## Creep of a domain wall pinned by random fields

**Problem.** A domain wall in $\mathrm{Sr}_x\mathrm{Ba}_{1-x}\mathrm{Nb_2O_6}$, $x=$ 0.61, is modelled as an elastic sheet between domains of polarisation $+P_s$ and $-P_s$. The polar axis $z$ lies in the sheet, and $T=$ 300 K. All material parameters of the model are assumed:

- polarisation $P_s=$ 0.2 C/m²
- wall tension $\sigma=$ 0.005 J/m²
- isotropic relative permittivity $\varepsilon_r=$ 100
- random field along $z$ with zero mean and rms value $h=$ 3 × 10⁷ V/m, independent between cubic cells of edge $a=$ 1 nm

The wall moves by thermal activation, $v=v_0\exp(-B/k_BT)$, with $v_0$ independent of the applied field $E$. Find the creep exponent $\mu$ in $B\propto E^{-\mu}$, and the ratio $v_2/v_1$ for $E_1=$ 8 × 10⁵ V/m and $E_2=$ 10⁶ V/m.

**Solution.** Scaling estimates are used: a segment of size $L$ along $x$ and $L_z$ along $z$, with rms displacement $u$, has wavevector components $k_x=1/L$ and $k_z=1/L_z$.

*Elastic energy.* Let $k_z\ll k_x$, so that $k\approx k_x$. Per area, tension costs $\sigma k_x^2u^2/2$. Tilting the wall towards $z$ creates bound charge of rms density $\rho=2P_sk_zu$, whose field energy per area is
$$\frac{\rho^2}{4\varepsilon_0\varepsilon_r k_x}=\frac{P_s^2k_z^2u^2}{\varepsilon_0\varepsilon_r k_x}.$$
Equating the two costs fixes the segment's shape:
$$L_z=\frac{L^{3/2}}{\ell^{1/2}},\qquad \ell=\frac{\varepsilon_0\varepsilon_r\sigma}{2P_s^2}.$$
The area $LL_z$ grows as $L^D$ with $D=5/2$: dipolar forces replace $D=2$ by this effective dimension. With $u\propto L^\zeta$, the sum of both costs is
$$F_{\rm el}=\sigma u^2\frac{L_z}{L}\propto L^{D-2+2\zeta}.$$

*Roughness.* The displacement reverses a volume $V=uLL_z\propto L^{D+\zeta}$. Each cell in it changes the random-field energy by $2P_sha^3$ (rms), and the variances add, so the pinning energy is
$$F_{\rm rf}=\sqrt{gV},\qquad g=4P_s^2h^2a^3.$$
Setting $F_{\rm el}=F_{\rm rf}$ requires $D-2+2\zeta=(D+\zeta)/2$, hence $\zeta=(4-D)/3=1/2$.

*Creep exponent.* The applied field does work $2P_sEV$. Take $B$ as the maximum over $L$ of $F_{\rm el}-2P_sEV$. At the maximum the two terms have a fixed ratio, so $L^{2-\zeta}\propto 1/E$ and
$$B\propto E^{-\mu},\qquad \mu=\frac{D-2+2\zeta}{2-\zeta}=1.$$
Inserting $\zeta=(4-D)/3$ gives $\mu=1$ for $D=2$ as well: here dipolar forces change $D$ and $\zeta$, but not $\mu$.

*Barrier.* Since $F_{\rm el}=\sqrt{gV}$, maximising $\sqrt{gV}-2P_sEV$ gives $V=g/(16P_s^2E^2)$ and
$$B=\frac{g}{8P_sE}=\frac{P_sh^2a^3}{2E}.$$
The unit is (C/m²)(V/m)²m³/(V/m) = C V = J.

*Numbers.* With $k_BT=$ 4.14 × 10⁻²¹ J:

| $E$ (V/m) | $B$ (J) | $B/k_BT$ |
|---|---|---|
| 8 × 10⁵ | 1.13 × 10⁻¹⁹ | 27.2 |
| 10⁶ | 9.00 × 10⁻²⁰ | 21.7 |

$$\frac{v_2}{v_1}=\exp\!\left(\frac{B_1-B_2}{k_BT}\right)$$

The ratio is **229**, and $\mu=1$.

*Consistency.* From $F_{\rm el}=\sqrt{gV}$, $u=AL^{1/2}$ with $A=(g/\sigma^2)^{1/3}\ell^{1/6}$. The maximum lies at $L=(\sigma A/4P_sE)^{2/3}$. At $E_2$ this gives $L=$ 3.63 nm, $L_z=$ 29.4 nm and $u=$ 2.11 nm. Thus $u$ exceeds the cell edge $a$, and $(k_z/k_x)^2=$ 0.0152, as the shape estimate requires. At the lower field $E_1$, $L$, $u$ and $L_z/L$ are all larger, so both conditions hold there too.

Segment size $L$ is varied in the plot of $F_{\rm el}-2P_sEV$, in units of $k_BT$, for the two applied fields; $u$ and $L_z$ follow from $L$, while $T=$ 300 K and the material parameters keep their values from the problem. The top of each curve is the barrier $B$. From $E_1$ to $E_2$ it drops from 27.2 to 21.7 and shifts from $L=$ 4.21 nm to 3.63 nm.

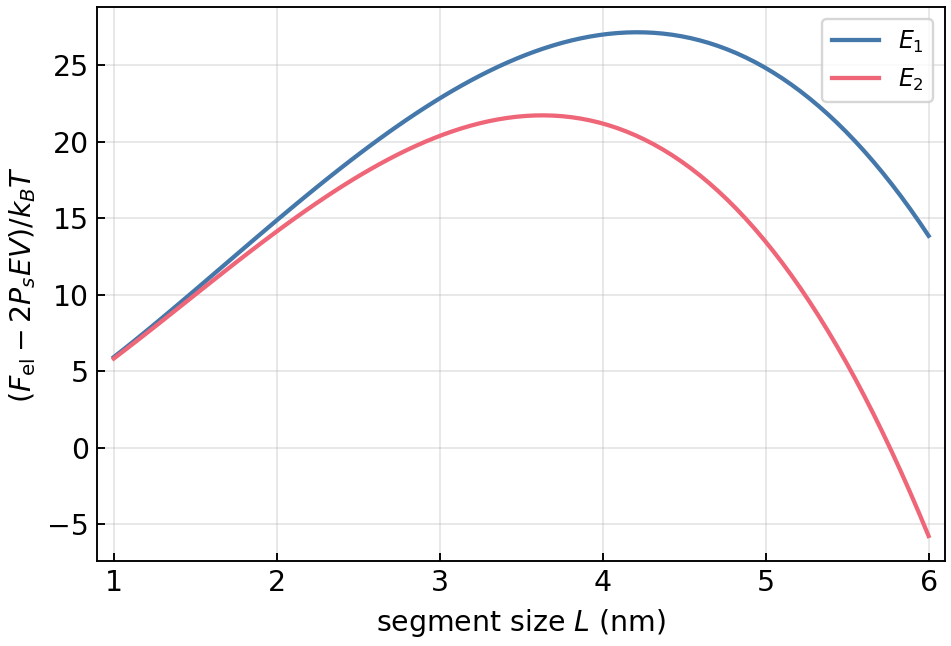

